In a two-transistor amplifier, an auxiliary device can be biased so that its cubic transconductance cancels that of the main device. Distortion then survives by a longer route. The quadratic channel current flows through the shared source inductance $L$, alters the gate-source voltage, and mixes again with the original tones. We calculated this return with a weak-signal, third-order circuit model of a GaN driver, for tones at $f_1=2.0$ GHz and $f_2=2.1$ GHz. The lower intermodulation sideband, at $2f_1-f_2$, is proportional to an effective cubic coefficient

$$E=g_3-\tfrac23 g_2^2\left[T(2f_1)+2T(f_1-f_2)\right],$$

where $g_n$ is the coefficient of the $n$th power of gate-source voltage in the total channel current, and $-T(f)$ is the gate-source voltage produced per unit of extra channel current at frequency $f$. Figure 1 compares the size of the two returned terms with the direct cubic term of the main device.

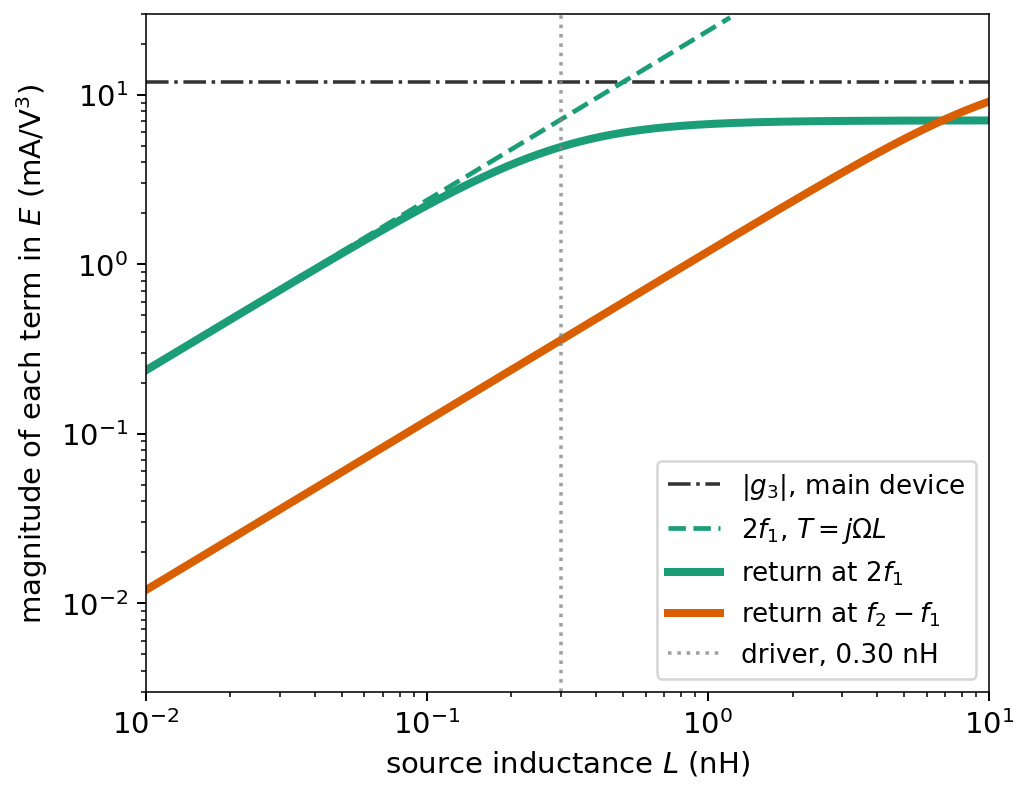

**Figure 1.** Magnitudes of the contributions to $E$ as functions of source inductance. Solid curves: return at the second harmonic (teal) and at the difference frequency (orange), from the full linear feedback. Dashed: the second-harmonic return if the inductor's impedance alone sets the feedback, $T=j\Omega L$, with $\Omega$ the angular frequency. Dash-dotted: direct cubic term of the main device, which the auxiliary device is biased to cancel. Dotted: inductance of the driver. Held fixed are $g_1=133.6$ mS, $g_2=37.73$ mA/V², a drive resistance of 10 Ω and a gate-source capacitance of 0.50 pF. The device parameters are round values in the range of GaN transistors, not a fit to one device.

Taking one tenth of the main device's cubic term as the threshold of importance divides the inductance axis into three ranges. The threshold is a horizontal line one decade below the dash-dotted one, at 1.2 mA/V³. The teal curve passes it near 0.05 nH and the orange curve near 1 nH. Below the first value both returns are small on this scale; between the two, only the second harmonic matters; above the second, both must be kept. The lower limit is strict: at the usual estimate of 1 nH per millimetre of bond wire, 0.05 nH corresponds to 50 µm. The factor of twenty between the limits follows from the frequencies. While both curves rise in proportion to $L$, their ratio is $2f_1/[2(f_2-f_1)]=f_1/(f_2-f_1)=20$, where the 2 in the denominator is the weight of the difference-frequency term in $E$. A wider tone spacing would therefore raise the orange curve and narrow the middle range. At the driver's inductance, omitting the difference-frequency return changes $|E|$ after cancellation only from 4.7 to 4.9 mA/V³. The complete sum is the smaller because the two returns partly oppose each other in this sideband, a phase relation that the plotted magnitudes do not carry.

The second-harmonic return stops growing because the channel responds to its own feedback. When $L$ is large, the inductor nearly blocks current at $2f_1$, so the linear channel current $g_1v$ must almost cancel the quadratic current. The gate-source voltage $v$ needed for this depends on $g_1$ and hardly on $L$. Thus $|T|$ approaches $1/g_1$, and the return approaches

$$\frac{2g_2^2}{3g_1}=\frac{0.949}{0.1336}\approx7.1\ \mathrm{mA/V^3},$$

where 0.949 mA/V³ is the return per ohm of $T$. This is about 60% of the main device's cubic term, so at this bias the teal curve levels off below the dash-dotted line, whereas the dashed approximation crosses it at 0.5 nH. The bend is centred where the inductor's impedance equals $1/g_1$:

$$L=\frac{1}{2\pi(2f_1)g_1}=\frac{1}{2\pi(4.0\times10^9)(0.1336)}\approx0.30\ \mathrm{nH}.$$

The driver therefore sits at the knee, as the figure confirms: the dashed line meets the dotted one at the height of the teal plateau. An inductive and a resistive limit of equal size, combined in quadrature, should put the full return at $1/\sqrt2$ of that height, and the teal curve on the dotted line lies close to this value. The position makes layout improvements less rewarding than proportionality suggests. To reduce the return tenfold from its value at the driver, one must follow the teal curve down to about 0.02 nH, a fifteenfold reduction in inductance.

The difference-frequency return has the same kind of knee, but at a frequency forty times lower, which places it near 12 nH, beyond the right edge. Its ceiling is twice as high, about 14 mA/V³, and lies above the dash-dotted line. The order of the two returns consequently reverses where the solid curves cross, at more than twenty times the driver's inductance. These ranges describe the return with linear gate capacitance. At 0.30 nH, estimates of the omitted nonlinear gate charge change the sideband amplitude by 13% to 48%, depending on the assumed channel transit time.